**Question: Does a copper ripple still level out when the metal ions are depleted?**

A copper line is plated at uniform potential from a Cu²⁺ bath whose leveller arrives at its diffusion limit. The local current density is modelled as $i\propto J^{-m}$, where $J$ is the leveller flux into the surface and $m>0$. With uniform Cu²⁺, a small ripple $a\cos kx$ obeys

$$a=a_0\exp[-m\,h\,k\coth(k\delta)],$$

where $h$ is the mean deposited thickness and $\delta$ the diffusion-layer thickness. Where does the uniformity of Cu²⁺ enter, and what does depletion change for a wavelength of 40 µm at 40 mA/cm²?

**Answer**

It enters when the prefactor of $J^{-m}$ is taken as constant along the surface. Depletion makes that prefactor larger on crests, which opposes levelling.

**Premises.** Take $ka\ll1$ and $a\ll\delta$. Both species move by steady diffusion alone through a layer with a flat outer edge, at $y=\delta$ above the mean surface and moving with it. All current deposits copper, and the mean current density $i_0$ is constant. Write $q=k\coth(k\delta)$.

**The original result.** The leveller concentration is zero at $y=a\cos kx$ and $c_L^b$ at $y=\delta$. To first order in $a$,

$$\frac{c_L}{c_L^b}=\frac y\delta-\frac a\delta\,\frac{\sinh k(\delta-y)}{\sinh k\delta}\cos kx,\qquad \frac{J}{J_0}=1+qa\cos kx .$$

With a constant prefactor, $i/i_0=1-mqa\cos kx$. Hence $da/dh=-mqa$, which gives the exponential.

**Dropping uniform Cu²⁺.** Let $i=Kc^{\gamma}J^{-m}$, with $\gamma>0$, $c$ the Cu²⁺ concentration at the surface and $K$ constant along it at uniform potential. Define

$$\theta=\frac{i_0}{i_L},\qquad i_L=\frac{2FDc_b}{\delta},\qquad g=\frac{\theta}{(1-\theta)\delta}.$$

Here $F$ is the Faraday constant, and $D$ and $c_b$ are the diffusivity and bulk concentration of Cu²⁺. On a flat surface $c=c_s=(1-\theta)c_b$, and $g$ is the concentration gradient divided by $c_s$.

Write $i/i_0=1+\varepsilon\cos kx$. The crest reaches into richer solution, which adds $ga$ to $c/c_s$; supplying the extra flux $\varepsilon$ subtracts $g\varepsilon/q$. Linearising the rate law gives

$$\varepsilon=\gamma\left(ga-\frac{g\varepsilon}{q}\right)-mqa .$$

Solving for $\varepsilon=-\Lambda a$,

$$\Lambda=\frac{mq-\gamma g}{1+\gamma g/q}=mq-(1+m)\gamma g+O(g^2),\qquad a=a_0e^{-\Lambda h}.$$

The first correction is therefore $-(1+m)\gamma g$. Its part $\gamma g$ comes from the crest's reach; its part $m\gamma g$ arises because a crest slowed by leveller consumes less Cu²⁺, so its surface concentration rises.

**Size in a model copper bath.** Take $c_b=$ 500 mol/m³, and assume $D=$ 5 × 10⁻¹⁰ m²/s, $\delta=$ 50 µm, $m=$ 0.5 and $\gamma=$ 1. Then $\theta=$ 0.415, and the first correction lowers the decay rate by 27.0%.

| Cu²⁺ treatment | decay rate (1/mm) | $a/a_0$ after 10 µm |
|---|---|---|
| uniform | 78.5 | 0.456 |
| first correction | 57.3 | 0.564 |
| full $\Lambda$ | 59.1 | 0.554 |

**A change of sign.** The ripple grows if $mq<\gamma g$. Since $q$ increases with $k$ from $1/\delta$, such ripples exist when $\gamma\theta/(1-\theta)>m$. This model meets that condition: ripples longer than 270 µm grow, whereas the uniform-ion formula makes every wavelength decay.

The decay rate of the ripple is plotted against its wavelength for the three treatments, at 40 mA/cm² and with the bath parameters above held fixed. The uniform-ion curve stays above zero, while the full $\Lambda$ crosses zero at 270 µm. The first correction follows the full result closely at short wavelengths but changes sign too early.

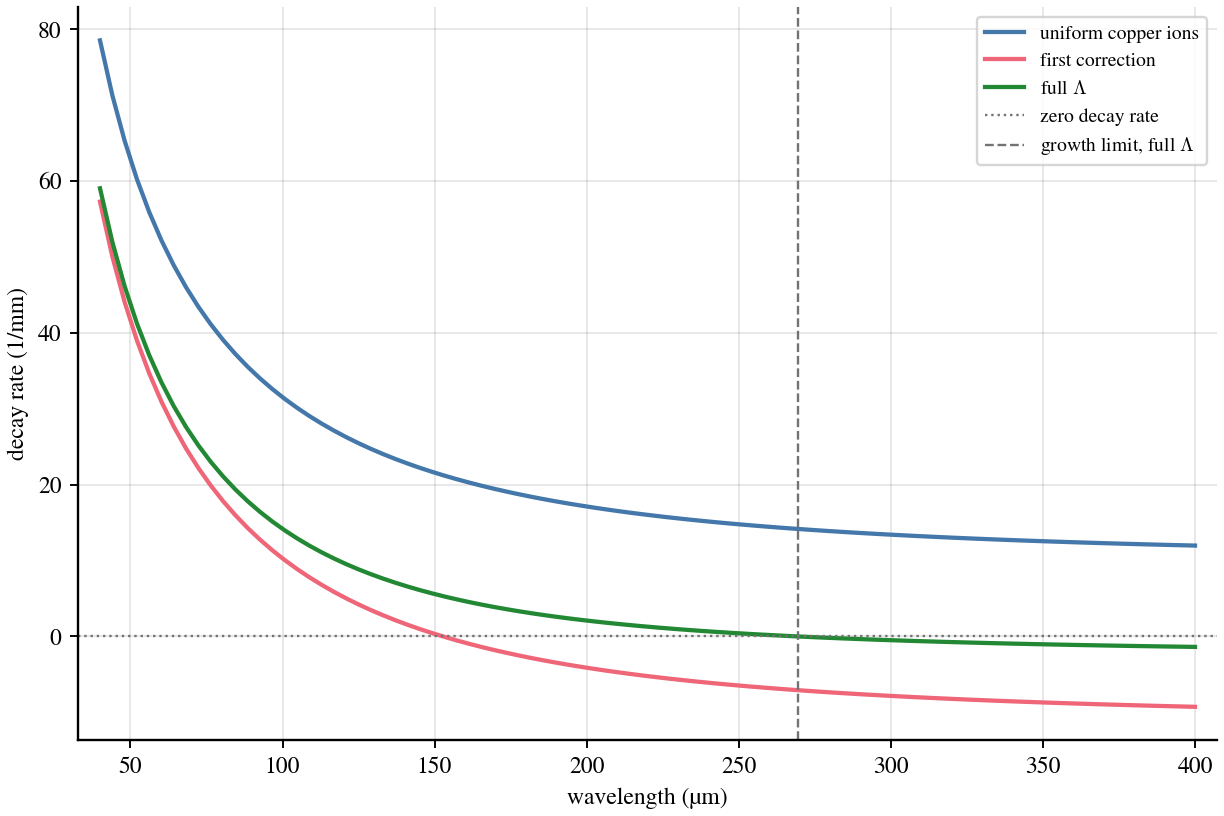

